# Appendix: Radical supply at the floor of a recombining hole

## Model and dimensionless groups

Radicals of mean thermal speed $\bar v$ enter a cylindrical hole of diameter $d$, depth $L$ and aspect ratio $a=L/d\gg1$. They do not collide in the gas. At each impact on wall or floor they recombine with constant probability $r\ll1$ and are otherwise re-emitted diffusely. We assume steady Fickian transport with the long-tube Knudsen coefficient $D=\bar vd/3$, an impingement flux $n\bar v/4$, and a fixed density $n(0)$ at the mouth, $z=0$. The wall area per volume is $4/d$, so

$$Dn''=\frac{r\bar v}{d}\,n,\qquad -Dn'(L)=\frac{r\bar v}{4}\,n(L).$$

Among $L$, $d$, $\bar v$ and $r$, the speed alone contains time. Hence $n(L)/n(0)$ is a function of $a$ and $r$; with these fixed, size, temperature and radical mass drop out. Define

$$\phi=a\sqrt{3r},\qquad \beta=\frac{\sqrt{3r}}{4}.$$

Here $\phi^2$ is the diffusion time $L^2/D$ divided by the wall-loss time $d/(r\bar v)$. The solution is $n(z)/n(L)=\cosh u+\beta\sinh u$, with $u=\phi(1-z/L)$, giving

$$S\equiv\frac{n(0)}{n(L)}=\cosh\phi+\beta\sinh\phi.\tag{1}$$

Let the reacted surface fraction obey $\dot\theta=\kappa n(1-\theta)$, with uniform $\kappa$, without perturbing $n$. Reaching a given $\theta$ from zero takes $-\ln(1-\theta)/(\kappa n)$. The floor therefore needs $S$ times the plasma time of the wall at the mouth.

## Weak depletion: $\phi\ll1$

For small $r$ or moderate depth, expanding (1) gives

$$S=1+\tfrac34\,r\,a(2a+1)+\tfrac38\,r^2a^3(a+1)+O(\phi^6).\tag{2}$$

At first order the wall contributes $3ra^2/2$ and the floor $3ra/4$. Their ratio is $2a$, so the wall dominates for $a\gg1$, and the excess time scales as $ra^2$.

## Strong depletion: $\phi\gg1$

For large depth, or $1/(3a^2)\ll r\ll1$, write (1) as

$$S=\frac{1+\beta}{2}\,e^{\phi}\left[1+\frac{1-\beta}{1+\beta}\,e^{-2\phi}\right].\tag{3}$$

The bracket tends to one, so the time doubles with each increment $\Delta a=\ln2/\sqrt{3r}$. The sensitivity to recombination is

$$\frac{\partial\ln S}{\partial\ln r}=\frac{\phi}{2}+\frac{\beta}{2(1+\beta)}+O(\phi e^{-2\phi}).\tag{4}$$

Equation (3) is quadratic in $e^\phi$. An allowed time factor $S$ thus reaches

$$a_{\max}=\frac{1}{\sqrt{3r}}\ln\frac{S+\sqrt{S^2-1+\beta^2}}{1+\beta}
=\frac{1}{\sqrt{3r}}\left[\ln\frac{2S}{1+\beta}-\frac{1-\beta^2}{4S^2}+O(S^{-4})\right],\tag{5}$$

which grows logarithmically with the allowed time.

## Crossover

The regimes meet at $\phi=1$, where the depth equals the decay length $d/\sqrt{3r}$. This defines $a_c=1/\sqrt{3r}$ at fixed $r$, and $r_c=1/(3a^2)$ at fixed $a$.

## Hydrogen atoms in a metal-lined via

Take a model via with $a=10$ and an assumed $r=0.05$ for hydrogen atoms on the liner. The crossovers are $a_c=2.58$ and $r_c=0.00333$, so the via lies on the strongly depleted side. The table compares it with the crossover and with an assumed less reactive liner.

| $r$ | $\phi$ | $S$ from (1) | Series (2) | (3) without bracket |
|---|---|---|---|---|
| 0.001 | 0.548 | 1.162 | 1.162 | 0.8765 |
| 0.00333 | 1 | 1.572 | 1.571 | 1.393 |
| 0.05 | 3.87 | 26.38 | 19.19 | 26.37 |

In the model via the floor receives 3.79% of the flux striking the wall at the mouth and needs 26.4 times the plasma time. Floor recombination raises that time by the fraction $\beta\tanh\phi=0.0967$ over a reflecting floor. From (3) and (4), the time doubles for every 1.79 diameters of added depth and scales locally as $r^{1.98}$. An allowed factor $S=10$ limits the aspect ratio to $a_{\max}=7.49$.

The plot below shows $S$ against $r$ at fixed $a=10$, together with the two approximations. The series (2) follows the full result (1) up to and somewhat beyond the crossover $r_c=0.00333$, then falls short of it. Equation (3) without its bracket is too low at small $r$ but merges with (1) above the crossover, and the two are indistinguishable at the model via's $r=0.05$.

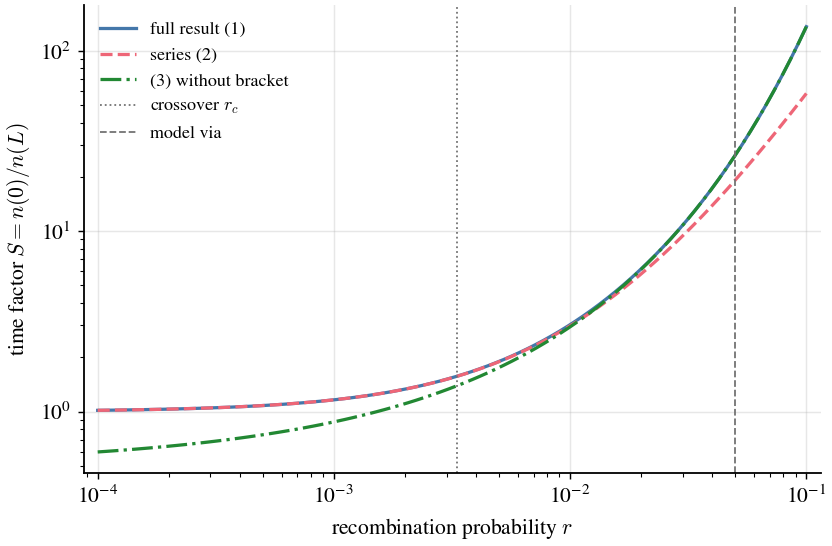

